# Dispersion and surface-volume mean diameter: Cu in Cu/ZnO by oxygen titration

## 1. Conventions and premises

**Dispersion.** $D=N_s/N_t$.

- $N_t$: all copper atoms in the sample.
- $N_s$: copper atoms in the outermost layer that face the gas. Atoms in the face that touches ZnO do not belong to $N_s$.

**Mean diameter.** For size classes $i$ with $n_i$ particles of diameter $d_i$,

$$d_{32}=\frac{\sum_i n_i d_i^3}{\sum_i n_i d_i^2}.$$

**Titration.** Nitrous oxide leaves its oxygen on the copper and releases nitrogen:

$$\mathrm{N_2O(g)}+2\,\mathrm{Cu}_s\rightarrow \mathrm{N_2(g)}+\mathrm{Cu}_s\text{–O–}\mathrm{Cu}_s .$$

The number of surface copper atoms per oxygen atom is called $s$. The model assumes $s=$ 2.

Further premises of the model:

- All copper is metallic before the titration.
- The reaction runs until every surface copper atom is bound to oxygen, and it stops there.
- ZnO takes up no oxygen and releases no nitrogen.
- The copper particles are spheres that touch the support at a point. Section 6 replaces this premise.
- The number of surface atoms is the exposed area divided by $a_m$, the area per surface atom. The number of all atoms is the volume divided by $v_m$, the atomic volume.

**Lattice.** The copper is a model fcc metal with an assumed cube edge $a=$ 0.36 nm. The cube holds four atoms, so $v_m=a^3/4$. The areas per atom in three planes are

| plane | area per atom |
|---|---|
| (111) | $\sqrt3\,a^2/4$ |
| (100) | $a^2/2$ |
| (110) | $a^2/\sqrt2$ |

The model surface is assumed to show equal areas of the three. The densities (not the areas per atom) are then averaged:

$$\frac1{a_m}=\frac{1}{3a^2}\left(\frac{4}{\sqrt3}+2+\sqrt2\right).$$

This gives $1/a_m=$ 14.7 nm⁻², $v_m=$ 0.0117 nm³ and $6v_m/a_m=$ 1.03 nm.

**Readings** (made up for the exercise).

- Catalyst mass 0.2 g, copper mass fraction 0.5, atomic mass of copper 63.546 amu.
- Amount of copper: $N_t=$ 0.00157 mol.
- Nitrogen released: $N_{\mathrm{N_2}}=$ 1.12 × 10⁻⁴ mol.
- Particle count from micrographs, taken to represent the whole sample:

| $d_i$ / nm | 5 | 6 | 7 | 8 | 9 |
|---|---|---|---|---|---|
| $n_i$ | 15 | 30 | 28 | 17 | 10 |

## 2. An attempt that is wrong

**The following derivation contains an error, and its answer is wrong.**

- (W1) Each N₂O molecule that reacts releases one N₂ and deposits one O. Hence $N_{\mathrm O}=N_{\mathrm{N_2}}$.
- (W2) Each oxygen atom marks one surface copper atom. Hence $N_s=N_{\mathrm O}=$ 1.12 × 10⁻⁴ mol.
- (W3) The dispersion is $D=N_s/N_t=$ 0.0712.
- (W4) For spheres $D=6(v_m/a_m)/d_{32}$, so

$$d_{32}=\frac{6v_m}{a_m}\,\frac{N_t}{N_{\mathrm{N_2}}}.$$

Wrong answer: $d_{32}=$ 14.5 nm.

## 3. The symptom

Write the mean diameter as a weighted average:

$$d_{32}=\sum_i w_i d_i,\qquad w_i=\frac{n_i d_i^2}{\sum_j n_j d_j^2},\qquad w_i\ge 0,\quad \sum_i w_i=1 .$$

An average with such weights lies between the smallest and the largest $d_i$. The count ends at 9 nm, but the attempt returns 14.5 nm. No set of counts $n_i$ in these classes can produce that value.

The count itself gives $d_{32}=$ 7.19 nm. The quotient of the two values is 2.01, which points to a counting factor near 2.

## 4. The faulty line

Check the lines in turn.

- W1 holds: the reaction equation has one N₂ and one deposited O per N₂O.
- **W2 fails.** In the product each oxygen atom is bound to two surface copper atoms. The line sets $s=1$ where the premise is $s=2$.
- W3 is the definition of $D$, applied to a wrong $N_s$.
- W4 starts from a correct relation for spheres, proved in the next section, but its formula for $d_{32}$ carries over the wrong $N_s$.

The count can also be used to find $s$. Set $D=sN_{\mathrm{N_2}}/N_t$ equal to $6(v_m/a_m)/d_{32}$, with $d_{32}$ from the count:

$$s=\frac{6v_m}{a_m d_{32}}\,\frac{N_t}{N_{\mathrm{N_2}}}.$$

The result is $s=$ 2.01. This is the same quotient as in the symptom, since W4 is this expression multiplied by $d_{32}$. Within the model, the readings therefore support two copper atoms per oxygen atom.

## 5. The mended derivation

**Step 1: surface atoms.** A sphere of diameter $d_i$ has the area $\pi d_i^2$. Summed over the sample,

$$N_s=\frac{\pi}{a_m}\sum_i n_i d_i^2 .$$

**Step 2: all atoms.** The volume of a sphere is $\pi d_i^3/6$, so

$$N_t=\frac{\pi}{6v_m}\sum_i n_i d_i^3 .$$

**Step 3: quotient.** The factor $\pi$ cancels, and the two sums combine to $1/d_{32}$:

$$\boxed{D=\frac{N_s}{N_t}=\frac{6\,v_m/a_m}{d_{32}}}$$

For the model copper, $D=$ 1.03 $/d_{32}$ with $d_{32}$ in nm. Since $D\le1$ by definition, the premises contradict each other if $d_{32}<6v_m/a_m$.

**Step 4: titration.** Each oxygen atom covers $s$ surface copper atoms:

$$N_s=s\,N_{\mathrm{N_2}},\qquad D=\frac{s\,N_{\mathrm{N_2}}}{N_t},\qquad d_{32}=\frac{6v_m}{a_m}\,\frac{N_t}{s\,N_{\mathrm{N_2}}}.$$

**Step 5: numbers.** With $s=2$:

- $N_s=$ 2.24 × 10⁻⁴ mol
- $D=$ 0.142
- $d_{32}=$ 7.24 nm

This lies inside the range of the count and agrees with the counted $d_{32}$ of 7.19 nm to better than one percent.

**Which mean to compare.** The titration must be compared with $d_{32}$, not with the number mean $\bar d=\sum n_id_i/\sum n_i$. The difference has a fixed sign:

$$\sum_i n_i d_i^3\sum_j n_j-\sum_i n_i d_i^2\sum_j n_j d_j=\tfrac12\sum_{i,j}n_in_j(d_i-d_j)^2(d_i+d_j)\ge0 .$$

Division by $\sum n_j\sum n_i d_i^2$ gives $d_{32}\ge\bar d$. Here $\bar d=$ 6.77 nm. Put in place of $d_{32}$, it would predict too high a dispersion.

## 6. The same slip in the geometry: the contact face

The stoichiometry links oxygen to $N_s$. The shape links $N_s$ to $d_{32}$. A second miscount enters if the face on the support is treated as exposed.

Let each particle now be a spherical cap of radius $R$, with the contact angle $\theta$ measured through the metal and the same for all particles. Take $\pi/2\le\theta\le\pi$, so that the width seen from above is $d=2R$. With $c=\cos\theta$:

- exposed area: $A=2\pi R^2(1-c)$
- volume: $V=\tfrac{\pi}{3}R^3(2+c)(1-c)^2$
- contact face: $A_c=\pi R^2(1-c^2)$

The exposed area per volume follows as

$$\frac AV=\frac6d\,g,\qquad g=\frac{2}{(2+c)(1-c)} .$$

Both the hemisphere ($c=0$) and the full sphere ($c=-1$) have $g=1$. Between them $g$ has its minimum, $8/9$, at $c=-1/2$. The boxed relation becomes

$$D=\frac{6\,v_m/a_m}{d_{32}}\,g .$$

**Wrong version.** Replace $A$ by $A+A_c$. The area grows by the factor

$$\frac{A+A_c}{A}=\frac{3+c}{2},$$

and the diameter inferred from a given $D$ grows by the same factor. For a full sphere the factor is 1, since there is no contact face. For a hemisphere it is $3/2$.

**In numbers.** Read the titration of Section 5 with hemispheres. The correct result is again 7.24 nm. With the contact face counted it becomes 10.9 nm, which also exceeds the largest counted diameter.

**Can the shape rescue W2?** With caps, the stoichiometry inferred from the count is $g$ times the value of Section 4. Since $8/9\le g\le1$, it lies between 1.79 and 2.01. No contact angle in the stated range brings it to 1.

At which contact angles does the largest counted diameter expose each of the two miscounts? The figure shows the $d_{32}$ inferred from the titration against $\cos\theta$, with $N_{\mathrm{N_2}}=$ 1.12 × 10⁻⁴ mol and $N_t=$ 0.00157 mol held fixed. The curve for $s=1$ lies above the limit of 9 nm at every angle, whereas the curve with the contact face counted exceeds it only towards the hemisphere and meets the correct curve at the full sphere.

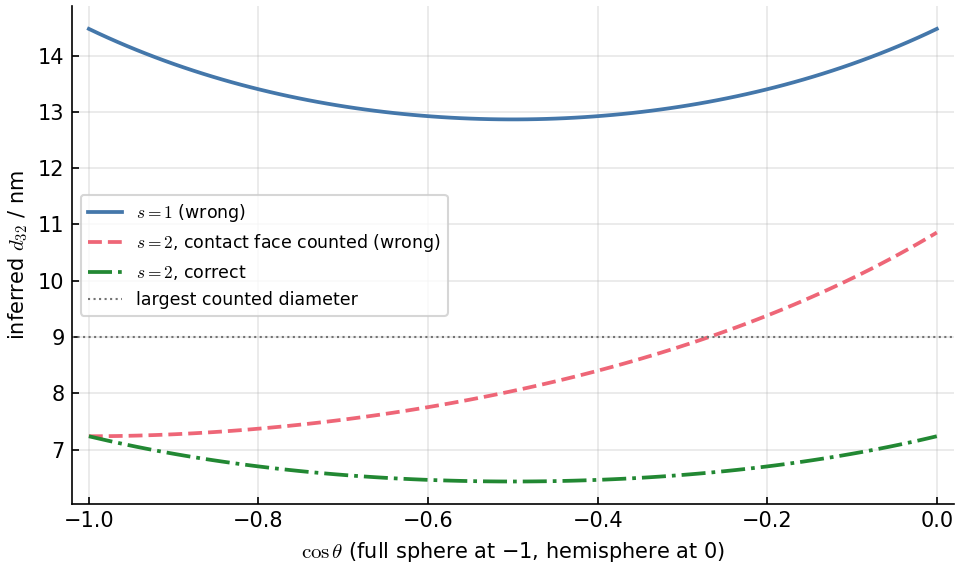

## 7. Size of the error

Two further quantities depend on $N_s$.

- **Copper area per mass of copper:** $S=N_sN_Aa_m/m_{\mathrm{Cu}}$, with $m_{\mathrm{Cu}}$ the copper mass in the sample and $N_s$ in moles.
- **Turnover frequency:** $r/N_s$, for a reaction rate $r$ that is assigned to the copper surface. A made-up reading for this sample is $r=$ 4 × 10⁻⁷ mol/s.

| quantity | W2, $s=1$ (wrong) | mended, $s=2$ | wrong/mended |
|---|---|---|---|
| $N_s$ / mol | 1.12 × 10⁻⁴ | 2.24 × 10⁻⁴ | 1/2 |
| $D$ | 0.0712 | 0.142 | 1/2 |
| $d_{32}$ / nm | 14.5 | 7.24 | 2 |
| $S$ / (m² g⁻¹) | 45.8 | 91.6 | 1/2 |
| turnover frequency / s⁻¹ | 0.00357 | 0.00179 | 2 |

The diameter is too large by 7.24 nm. The turnover frequency is doubled although the measured rate is unchanged. If two samples are both evaluated with $s=1$, the ratio of their dispersions is still correct, because the missing factor cancels.

## 8. Problems

**1.** A second sample has the same mass and copper content, but all its spheres have the diameter 5 nm. How much N₂ does the titration release?

*Solution.* $N_{\mathrm{N_2}}=DN_t/s$ with $D=6(v_m/a_m)/d$. Here $D=$ 0.206, and the amount is 1.62 × 10⁻⁴ mol.

**2.** Evaluate the first titration for caps with $\cos\theta=-1/2$, first correctly and then with the contact face counted.

*Solution.* Correctly, $g=8/9$ and $d_{32}=\tfrac89\times$ 7.24 nm $=$ 6.43 nm. Counting the contact face multiplies this by $(3+c)/2=5/4$ and gives 8.04 nm. This wrong value lies within the range of the count, so the bound of Section 3 does not expose it. The comparison with the counted $d_{32}$ of 7.19 nm does show a discrepancy, of 12 percent; the correct cap value differs from the count by −10 percent. 